# Peak pressure under a probed pad on a soft dielectric

Dear colleague,

When your probe presses a wide metal pad with force $P$, the pad sinks and hands the force on to the dielectric beneath it. With $D$ the bending stiffness of the pad and $k$ the foundation stiffness of the dielectric, the sinking and the pressure under the probe are

$$w_0=\frac{P}{8\sqrt{kD}},\qquad p_0=\frac{P}{8s^2},\qquad s=\left(\frac{D}{k}\right)^{1/4}.$$

I derive both below, prove that $p_0$ is the peak, and then evaluate them for a gold pad on a model of a benzocyclobutene layer under a beryllium-copper probe.

## Premises and conventions

The pad fills the plane $(x,y)$, and $r$ is the distance from the probe. The deflection $w$ is positive downwards, towards the dielectric. The pressure $p$ is positive in compression. Both count from the state before the probe touches.

1. **Pad.** It is an unbounded, thin, linear elastic plate of uniform thickness $h$. Its elastic law is isotropic in the plane. Slopes are small, normals to the mid-plane stay normal to it, transverse stresses are dropped from the elastic law, and no in-plane force acts.
2. **Dielectric.** It answers the local deflection with the local pressure $p=kw$. The pad is bonded to it, so the same law holds for $w<0$, where the dielectric pulls. The unit of $k$ is pressure per length.
3. **Probe.** It applies a downward force $P$ at $r=0$.
4. **Equilibrium.** The deflection minimises the total potential energy among all deflections of finite elastic energy.

## The energy

Let $\kappa_1,\kappa_2$ be the principal curvatures of the bent pad. At height $z$ from the mid-plane the principal in-plane strains have magnitudes $|z\kappa_1|$ and $|z\kappa_2|$, with the signs set by the bending. Let $Q$ be the plane-stress stiffness that links a strain to the stress along it when the other principal in-plane strain is zero, and let $\nu Q$ link it to the stress across it. Integrating the elastic energy density over the thickness gives, per area,

$$\frac{D}{2}\left(\kappa_1^2+\kappa_2^2+2\nu\kappa_1\kappa_2\right),\qquad D=Q\int_{-h/2}^{h/2}z^2\,dz=\frac{Qh^3}{12}.$$

For small slopes $\kappa_1+\kappa_2=\nabla^2w$ and $\kappa_1\kappa_2=w_{xx}w_{yy}-w_{xy}^2$, where subscripts denote derivatives. The total potential energy is therefore

$$\Pi=\frac D2\int\left[(\nabla^2w)^2-2(1-\nu)(w_{xx}w_{yy}-w_{xy}^2)\right]dA+\frac k2\int w^2\,dA-Pw(0).$$

I use the Fourier convention

$$\hat w(\mathbf q)=\int w\,e^{-i\mathbf q\cdot\mathbf r}\,dA,\qquad w(\mathbf r)=\int\frac{d^2q}{(2\pi)^2}\,\hat w(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}.$$

By Parseval's theorem,

$$\int w_{xx}w_{yy}\,dA=\int\frac{d^2q}{(2\pi)^2}\,q_x^2q_y^2|\hat w|^2=\int w_{xy}^2\,dA.$$

The term with $1-\nu$ thus integrates to zero, and $\nu$ leaves the problem except through the value of $D$. The same theorem turns $(\nabla^2w)^2$ into $q^4|\hat w|^2$, so that

$$\Pi=\frac12\int\frac{d^2q}{(2\pi)^2}(Dq^4+k)|\hat w|^2-P\int\frac{d^2q}{(2\pi)^2}\,\hat w.$$

The last integral is $w(0)$. It converges for every deflection of finite elastic energy, because the Cauchy–Schwarz inequality gives

$$\left(\int|\hat w|\,d^2q\right)^2\le\int(Dq^4+k)|\hat w|^2d^2q\;\int\frac{d^2q}{Dq^4+k},$$

and both factors on the right are finite. A point force on this plate therefore does a finite amount of work.

## The minimum

Define

$$\hat w_*(\mathbf q)=\frac{P}{Dq^4+k}.$$

Since $w$ is real, the imaginary part of $\hat w$ integrates to zero. Completing the square then gives

$$\Pi=\frac12\int\frac{d^2q}{(2\pi)^2}(Dq^4+k)|\hat w-\hat w_*|^2-\frac12\int\frac{d^2q}{(2\pi)^2}\frac{P^2}{Dq^4+k}.$$

The second term does not depend on $w$. The first is non-negative and vanishes for $\hat w=\hat w_*$ alone, because $Dq^4+k>0$. This is the unique equilibrium. Multiplying it by $Dq^4+k$ and transforming back gives the local force balance

$$D\nabla^4w+kw=P\,\delta(\mathbf r).$$

## Sinking and pressure at the probe

Setting $\mathbf r=0$ in the inverse transform and integrating over the direction of $\mathbf q$ leaves

$$w_0=\frac{P}{2\pi}\int_0^\infty\frac{q\,dq}{Dq^4+k}.$$

Put $q=u/s$. Because $D/s^4=k$, the denominator becomes $k(1+u^4)$, and

$$w_0=\frac{P}{2\pi ks^2}\int_0^\infty\frac{u\,du}{1+u^4}.$$

With $v=u^2$ the integral is

$$\int_0^\infty\frac{u\,du}{1+u^4}=\frac12\int_0^\infty\frac{dv}{1+v^2}=\frac{\pi}{4}.$$

Since $ks^2=\sqrt{kD}$, this yields

$$w_0=\frac{P}{8ks^2}=\frac{P}{8\sqrt{kD}},\qquad p_0=kw_0=\frac{P}{8s^2}=\frac P8\sqrt{\frac kD}.$$

The pressure under the probe is the one that the force would produce if spread evenly over an area $8s^2$. A stiffer pad enlarges this area, and a stiffer dielectric shrinks it.

If $D$ is known, the sinking of the pad per unit force also gives you $s$. If $K=P/w_0$ is the measured force per sinking of the pad at the probe, then $K=8\sqrt{kD}=8D/s^2$. Within the model, $K$ and a known $D$ fix $s^2=8D/K$, and $p_0$ follows without a separate value of $k$.

## Why this is the peak

For $r>0$ the average of $e^{i\mathbf q\cdot\mathbf r}$ over the direction of $\mathbf q$ is the Bessel function

$$J_0(qr)=\frac1\pi\int_0^\pi\cos(qr\sin\theta)\,d\theta.$$

The pressure at distance $r$ is therefore

$$p(r)=\frac{P}{2\pi s^2}\int_0^\infty\frac{u\,J_0(ur/s)}{1+u^4}\,du.$$

The average of a cosine that is not constantly $\pm1$ is smaller than one in magnitude, so $|J_0(z)|<1$ for $z>0$. The weight $u/(1+u^4)$ is positive. Hence $|p(r)|<p_0$ for every $r>0$: the peak pressure lies under the probe, and no tension elsewhere reaches its magnitude.

This also settles what a tip of finite size does. Let it apply a downward load density $f(\mathbf r')\ge0$ with total force $P$. The equations are linear, so the pressure is the superposition

$$p(\mathbf r)=\int\frac{f(\mathbf r')}{P}\,p_{\rm point}(|\mathbf r-\mathbf r'|)\,dA'\le p_0\int\frac{f(\mathbf r')}{P}\,dA'=p_0.$$

Here $p_{\rm point}$ is the point-force result above. Spreading the probe force over any contact patch cannot raise the peak above $P/(8s^2)$.

## The pressure profile

The profile follows from the partial fractions

$$\frac{1}{1+u^4}=\frac{1}{2i}\left(\frac{1}{u^2-i}-\frac{1}{u^2+i}\right)$$

and the standard integral, valid for $x>0$ and $\mathrm{Re}\,a>0$,

$$\int_0^\infty\frac{u\,J_0(xu)}{u^2+a^2}\,du=K_0(ax),$$

where $K_0$ is the modified Bessel function of the second kind. The two fractions require $a=e^{-i\pi/4}$ and $a=e^{i\pi/4}$. Their values of $K_0$ are complex conjugates of each other, so

$$p(r)=\frac{P}{2\pi s^2}\,g\!\left(\frac rs\right)=\frac{4p_0}{\pi}\,g\!\left(\frac rs\right),\qquad g(x)=-\mathrm{Im}\,K_0\!\left(xe^{i\pi/4}\right).$$

Two checks tie this profile to the earlier results.

**At the probe.** For small $x$, $K_0(xe^{i\pi/4})$ tends to $-\ln(x/2)-\gamma-i\pi/4$, where $\gamma$ is Euler's constant. Hence $g(0)=\pi/4$ and $p(0)=p_0$.

**Away from the probe.** The radial Laplacian multiplies $K_0(ax)$ by $a^2$. Applied twice, it multiplies by $a^4=-1$ for $a=e^{i\pi/4}$. So $\nabla^4w=-w/s^4$ for $r>0$, which is the force balance without the load.

For large $x$ the function $K_0(xe^{i\pi/4})$ decays as $x^{-1/2}e^{-x/\sqrt2}$ times a phase factor. All moments of the pressure therefore exist, and for small $q$ the transform may be expanded as

$$k\hat w(q)=\int p\,dA-\frac{q^2}{4}\int r^2p\,dA+\dots$$

The solution found above has

$$k\hat w(q)=\frac{P}{1+s^4q^4}=P-Ps^4q^4+\dots$$

Comparing the two series gives

$$\int p\,dA=P,\qquad\int r^2p\,dA=0.$$

The first equation is the vertical force balance. The second shows that $p$ must change sign, since $r^2$ is positive away from the probe. The bond of premise 2 is thus used: around the compressed region there is tension on the dielectric interface.

## Where the energy goes

At the minimum $\Pi=-Pw_0/2$, and the load term is $-Pw_0$. The stored elastic energy is therefore $Pw_0/2$. The dielectric holds

$$\frac k2\int w^2\,dA=\frac{P^2}{4\pi ks^2}\int_0^\infty\frac{u\,du}{(1+u^4)^2}=\frac{P^2}{4\pi ks^2}\cdot\frac\pi8=\frac{Pw_0}{4}.$$

Half of the stored energy sits in the dielectric, and the other half in the bent pad. Neither $D$ nor $k$ affects this split.

## From the layers to $D$ and $k$

**Dielectric.** Let the layer have thickness $t$ and rest on a rigid base. Treat it as independent vertical columns that cannot widen. A column shortened by $w$ has uniform strain $w/t$. With $M$ the modulus for uniaxial strain, the pressure is $p=Mw/t$, and so

$$k=\frac Mt.$$

**Gold.** Let every grain have a $[111]$ axis along the pad normal. In the cubic axes, with compliances $S_{11},S_{12},S_{44}$, the strain is

$$\varepsilon_{ij}=S_{12}\delta_{ij}\sum_l\sigma_{ll}+\frac{S_{44}}2\sigma_{ij}+J\delta_{ij}\sigma_{ii},\qquad J=S_{11}-S_{12}-\frac{S_{44}}2,$$

with no sum over $i$ in the last term. Pull along an in-plane unit vector $\mathbf a$, and let $\mathbf b$ be the in-plane unit vector across it. Per unit stress the strains along $\mathbf a$ and $\mathbf b$ are

$$S_a=S_{12}+\frac{S_{44}}2+J\sum_ia_i^4,\qquad S_b=S_{12}+J\sum_ia_i^2b_i^2.$$

Because $\mathbf a$ is normal to $[111]$, $\sum_ia_i=0$. Together with $\sum_ia_i^2=1$ this gives $a_1a_2+a_2a_3+a_3a_1=-1/2$. Squaring that relation gives $a_1^2a_2^2+a_2^2a_3^2+a_3^2a_1^2=1/4$, because the cross terms carry the factor $\sum_ia_i$. Hence $\sum_ia_i^4=1-2/4=1/2$. The vectors $\mathbf a$, $\mathbf b$ and the normal are orthonormal, so $b_i^2=2/3-a_i^2$ and $\sum_ia_i^2b_i^2=2/3-1/2=1/6$.

Neither sum depends on the direction of $\mathbf a$. The in-plane shear strain under this pull is $J\sum_ia_i^3b_i$. It is a quarter of the derivative of $J\sum_ia_i^4$ with respect to the in-plane angle, and thus zero. Since any in-plane stress is a sum of two perpendicular pulls, the in-plane law is isotropic, as premise 1 requires, and it is the same for all grains. Inverting the relation between the two principal stresses and strains gives

$$Q=\frac{S_a}{S_a^2-S_b^2},\qquad\nu=-\frac{S_b}{S_a}.$$

The compliances follow from the stiffnesses through

$$S_{11}-S_{12}=\frac1{C_{11}-C_{12}},\qquad S_{11}+2S_{12}=\frac1{C_{11}+2C_{12}},\qquad S_{44}=\frac1{C_{44}}.$$

**Thicknesses.** Substituting $D=Qh^3/12$ and $k=M/t$ gives

$$p_0=\frac P8\sqrt{\frac{12M}{Qh^3t}},\qquad\left(\frac sh\right)^3\frac st=\frac{Q}{12M}.$$

At fixed force and moduli, the peak pressure falls as $h^{-3/2}$ with pad thickness and as $t^{-1/2}$ with dielectric thickness. The second relation limits the separation of lengths: if $s$ exceeds both $h$ and $t$ by more than a factor $n$, then $Q/(12M)>n^4$.

## Gold pad, polymer layer, beryllium-copper probe

Take a pad of thickness $h=$ 4 µm and half-width 40 µm on a layer of thickness $t=$ 4 µm. The beryllium-copper probe enters through its force, $P=$ 10 mN. For the layer, a model of benzocyclobutene, I use an assumed uniaxial-strain modulus $M=$ 4 GPa. The pressures below are thus results of the model.

For gold I use $C_{11}=$ 192.44 GPa, $C_{12}=$ 162.98 GPa and $C_{44}=$ 42 GPa, compiled room-temperature values listed by D. N. Blaschke. With the grain orientation stated above they give:

- plane-stress stiffness $Q=$ 121 GPa
- bending stiffness $D=$ 0.646 µJ, which is the same unit as µN m
- foundation stiffness $k=$ 1 GPa/µm
- spreading length $s=$ 5.04 µm

The pad sinks under the probe by $w_0=$ 49.2 nm, a strain of 1.23 percent in the layer. The peak pressure is

$$p_0=\frac{P}{8s^2},$$

which is 49.2 MPa. The profile around it reads:

| $r/s$ | $r$ (µm) | $p$ (MPa) |
|---|---|---|
| 0 | 0 | 49.2 |
| 1 | 5.04 | 31.0 |
| 2 | 10.1 | 12.7 |
| 3 | 15.1 | 3.20 |
| 4 | 20.2 | −0.138 |

The negative last entry is the tension required by the vanishing second moment. At a distance equal to the half-width of the pad, the magnitude of the pressure in the unbounded-pad solution is below one hundredth of $p_0$.

The fall of the peak pressure with pad thickness, as $h^{-3/2}$, goes together with a wider spread of the force. The figure shows this in the profile $p(r)$ for $h=$ 3, 4 and 6 µm, with $P=$ 10 mN, $t=$ 4 µm and the moduli held fixed. The thicker pad lowers the pressure near the probe and raises it farther out.

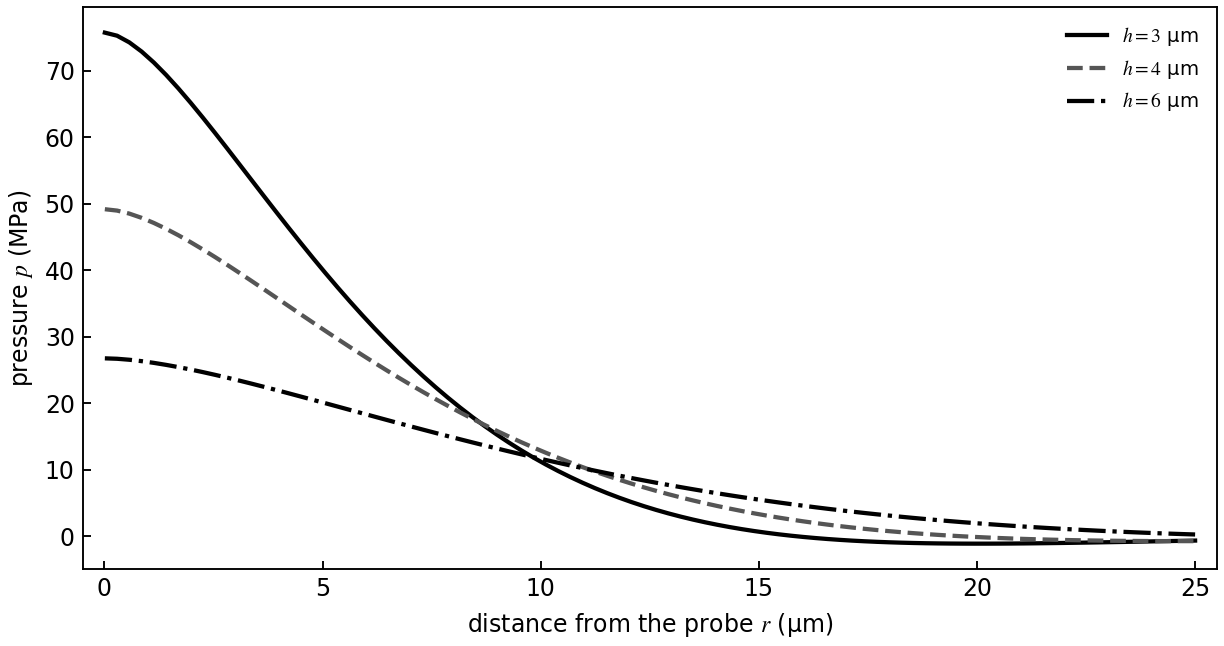

The length relation tells you how to read these values. Here $s/h=$ 1.26 and $s/t=$ 1.26, while $Q/(12M)=$ 2.52. With these moduli, no choice of thicknesses makes $s$ exceed both $h$ and $t$ by more than a factor 1.26. The thin-plate law and the independent columns are therefore premises imposed on this example; a wide separation of lengths does not supply them. Under those premises, the dielectric beneath your probe carries a peak pressure of 49.2 MPa.